# Aluminium in an oxide that grows and dissolves at once: response to changed conditions

## Question

A silicon wafer lies in ozonated water containing very dilute HF and a trace of aluminium. Ozone forms oxide while HF removes it. Use the following model.

- The oxide is a planar, rigid continuum of uniform density and thickness $L$. Its outer surface dissolves at speed $v$, which is set by the HF content.
- New oxide forms at the silicon interface at the assumed rate $k/(1+L/\ell)$, in thickness per time. The speed $k$ is proportional to the ozone concentration, and $\ell$ is a constant length.
- Aluminium is a dilute solute with constant diffusivity $D$. It moves by diffusion and with the oxide, and it does not affect growth or dissolution.
- The bath fixes the Al concentration just inside the outer surface at $c_s$. The silicon contains no Al and is impermeable to it.
- The parameters $k$, $v$, $D$ and $c_s$ can be set independently, and every state considered is steady.

The assumed reference parameters are $v$ = 0.01 nm/s, $k$ = 0.06 nm/s, $\ell$ = 0.3 nm, $D$ = 10⁻¹⁶ cm²/s and $c_s$ = 10¹⁹ cm⁻³. All numerical results belong to this model.

**1.** Find the Al profile, the dose $N$ (atoms in the oxide per unit area) and the concentration $c_L$ at the silicon interface.

**2.** Find the response of $N$ to small changes of the parameters.

**3.** For each change below, made separately from the reference state, predict the sign and size of the effect on $N$. Then calculate the new $N$ and $c_L$.

- (a) The surface concentration $c_s$ is doubled.
- (b) The diffusivity $D$ is doubled.
- (c) The ozone concentration is doubled.
- (d) HF is added until $v$ is doubled.
- (e) The oxide is renewed twice as fast at unchanged thickness, by doubling both $k$ and $v$.
- (f) The interface becomes a perfect sink for Al.

**4.** Which of (a) to (e) gives the lowest dose, and which lowers both $N$ and $c_L$?

## Solution

### 1. Reference state

The thickness obeys $dL/dt=k/(1+L/\ell)-v$. For $k>v$, growth balances dissolution at

$$L=\ell\left(\frac{k}{v}-1\right). \tag{1}$$

This balance is stable, because the growth rate decreases as $L$ increases.

Measure the depth $x$ from the receding outer surface. In this frame both boundaries are at rest, and the oxide moves outward, from $x=L$ to $x=0$, at speed $v$. The Al flux, counted positive toward the silicon, is

$$J=-D\frac{dc}{dx}-vc .$$

In a steady state $J$ is independent of $x$, so

$$c(x)=-\frac{J}{v}+A\,e^{-x/\lambda},\qquad \lambda=\frac{D}{v}, \tag{2}$$

with a constant $A$. An impermeable interface means that the total flux vanishes there. Hence $J=0$ throughout: inward diffusion cancels outward transport at each depth. With $c(0)=c_s$,

$$c(x)=c_s\,e^{-vx/D}.$$

Integration from $0$ to $L$ gives the dose, and setting $x=L$ gives the interface concentration:

$$N=\frac{c_sD}{v}\left(1-e^{-P}\right),\qquad c_L=c_s\,e^{-P}. \tag{3}$$

The Péclet number $P$ is the thickness in units of the penetration length $\lambda$. By (1),

$$P=\frac{vL}{D}=\frac{\ell\,(k-v)}{D}. \tag{4}$$

The reference state has $L$ = 1.50 nm, $\lambda$ = 1 nm and $P$ = 1.50. Its dose is $N$ = 7.77 × 10¹¹ cm⁻², and $c_L$ = 2.23 × 10¹⁸ cm⁻³.

### 2. Small changes

Logarithmic differentiation of (3) gives

$$d\ln N=d\ln c_s+(1-s)\,(d\ln D-d\ln v)+s\,d\ln L,$$

$$s=\frac{P}{e^{P}-1}=\frac{c_LL}{N}.$$

Since $e^P-1>P>0$, we have $0<s<1$. Equation (1) gives $d\ln L=m\,(d\ln k-d\ln v)$, with $m=k/(k-v)>1$. Therefore

$$d\ln N=d\ln c_s+(1-s)\,d\ln D+sm\,d\ln k-\left[1+s(m-1)\right]d\ln v. \tag{5}$$

The dose rises with $c_s$, $D$ and $k$, and it falls more than proportionally with $v$. Here $s$ = 0.431 and $m$ = 1.20. The coefficients of $d\ln D$, $d\ln k$ and $d\ln v$ are 0.569, 0.517 and −1.09, respectively.

### 3. Finite changes

A prime marks the new steady state.

**(a) Surface concentration doubled**

*Prediction.* The transport problem is linear in $c$, and neither $L$ nor $\lambda$ contains $c_s$. The whole profile doubles, and so does the dose.

*Calculation.* Equation (3) with $P'=P$ gives $N'/N=c_L'/c_L=2$.

**(b) Diffusivity doubled**

*Prediction.* The penetration length doubles, so the concentration rises at each depth $x>0$. The film does not thicken with it and now spans half as many penetration lengths. The dose rises by a factor between 1 and 2.

*Calculation.* With $P'=P/2$,

$$\frac{N'}{N}=2\,\frac{1-e^{-P/2}}{1-e^{-P}}=\frac{2}{1+e^{-P/2}},\qquad \frac{c_L'}{c_L}=e^{P/2}.$$

The factors are 1.36 for the dose and 2.12 for the interface concentration. The dose factor tends to 1 for $P\to0$, where the film is already uniformly filled, and to 2 for $P\to\infty$.

**(c) Ozone doubled**

*Prediction.* The film thickens, but $c_s$ and $\lambda$ are unchanged. The same exponential profile extends deeper, so the dose rises by a piece of its tail. The entire tail beyond $L$ holds $c_s\lambda e^{-P}$, which limits the gain to the fraction $1/(e^P-1)$ of $N$, or 28.7 %.

*Calculation.* Equation (4) gives $P'=P+k\ell/D$, so

$$\frac{N'}{N}=\frac{1-e^{-P'}}{1-e^{-P}},\qquad \frac{c_L'}{c_L}=e^{-k\ell/D}.$$

The thickness grows by the factor 2.20, while the dose rises by 24.0 %. The interface concentration is multiplied by 0.165.

**(d) Dissolution speed doubled**

*Prediction.* Faster outward transport halves $\lambda$. If $L$ were halved too, the profile would be compressed by a factor of 2 and the dose would halve. By (1), $L$ falls to less than half, so the dose falls to less than half. The interface then lies fewer penetration lengths from the bath, so $c_L$ rises.

*Calculation.* A steady film survives because $k>2v$. Equation (4) gives $P'=P-v\ell/D$, so

$$\frac{N'}{N}=\frac12\,\frac{1-e^{-P'}}{1-e^{-P}},\qquad \frac{c_L'}{c_L}=e^{v\ell/D}.$$

The dose is multiplied by 0.450 and the interface concentration by 1.35.

**(e) Renewal twice as fast at fixed thickness**

*Prediction.* The ratio $k/v$ is unchanged, so $L$ stays fixed while $\lambda$ halves. The film spans twice as many penetration lengths and contains a larger share of the full exponential. The dose falls by a factor between 1/2 and 1.

*Calculation.* With $P'=2P$,

$$\frac{N'}{N}=\frac12\,\frac{1-e^{-2P}}{1-e^{-P}}=\frac{1+e^{-P}}{2},\qquad \frac{c_L'}{c_L}=e^{-P}.$$

The factors are 0.612 for the dose and 0.223 for the interface concentration.

**(f) Interface made a perfect sink**

*Prediction.* The condition $J=0$ is replaced by $c(L)=0$. The difference between the old and new profiles has the form (2), so it is monotonic, rising from zero at the surface to $c_L$ at the interface. The oxide therefore loses Al, but less than $c_LL=sN$. The dose factor lies between $1-s$ = 0.569 and 1.

*Calculation.* Fitting (2) to $c(0)=c_s$ and $c(L)=0$ gives

$$c(x)=c_s\,\frac{e^{-x/\lambda}-e^{-P}}{1-e^{-P}},\qquad J=\frac{vc_s}{e^{P}-1}.$$

Integration over the oxide gives $N'=c_s\lambda(1-s)$, so

$$\frac{N'}{N}=\frac{1-s}{1-e^{-P}}.$$

This factor is 0.733. The sink also takes up a steady flux of 2.87 × 10⁹ cm⁻² s⁻¹, which is not counted in the oxide dose.

### 4. Comparison

| Change | Thickness (nm) | Péclet number | Dose (cm⁻²) | $N'/N$ | $c_L'/c_L$ |
|---|---|---|---|---|---|
| Reference | 1.50 | 1.50 | 7.77 × 10¹¹ | 1 | 1 |
| (a) $2c_s$ | 1.50 | 1.50 | 1.55 × 10¹² | 2 | 2 |
| (b) $2D$ | 1.50 | 0.750 | 1.06 × 10¹² | 1.36 | 2.12 |
| (c) $2k$ | 3.30 | 3.30 | 9.63 × 10¹¹ | 1.24 | 0.165 |
| (d) $2v$ | 0.600 | 1.20 | 3.49 × 10¹¹ | 0.450 | 1.35 |
| (e) $2k$ and $2v$ | 1.50 | 3 | 4.75 × 10¹¹ | 0.612 | 0.223 |
| (f) Sink | 1.50 | 1.50 | 5.69 × 10¹¹ | 0.733 | 0 |

Among (a) to (e), change (d) gives the lowest dose, and change (e) is the one that lowers both $N$ and $c_L$. These two states have the same $c_s$ and the same $\lambda$, and hence the same exponential profile. The thinner film of (d) cuts that profile off at a smaller depth, so it holds less aluminium but has a higher concentration at the silicon interface.

The dose grows in proportion to $c_s$, flattens as $D$ or $k$ increases, and falls more steeply with $v$ alone than with $k$ and $v$ together. The curves show $N'/N$ from (3) and (4) when the named parameters are multiplied by a factor between 1/2 and 3, with the others held at their reference values. They meet at the reference state, where $P$ = 1.50, and cross the vertical line at the dose ratios listed in the table for (a) to (e).

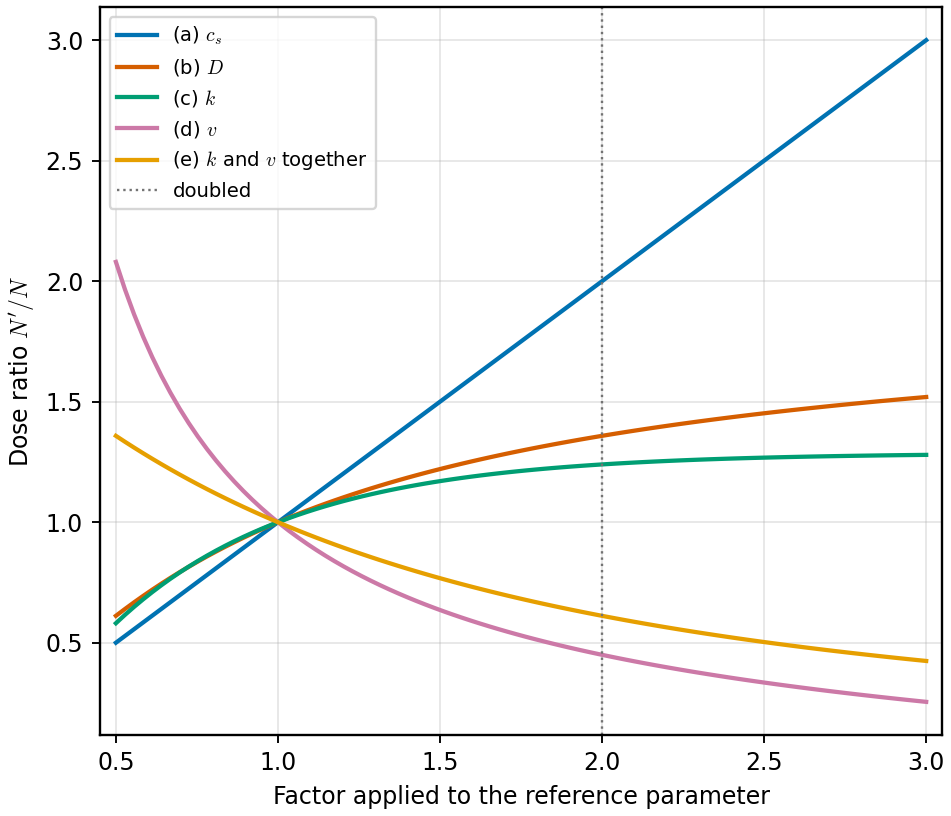

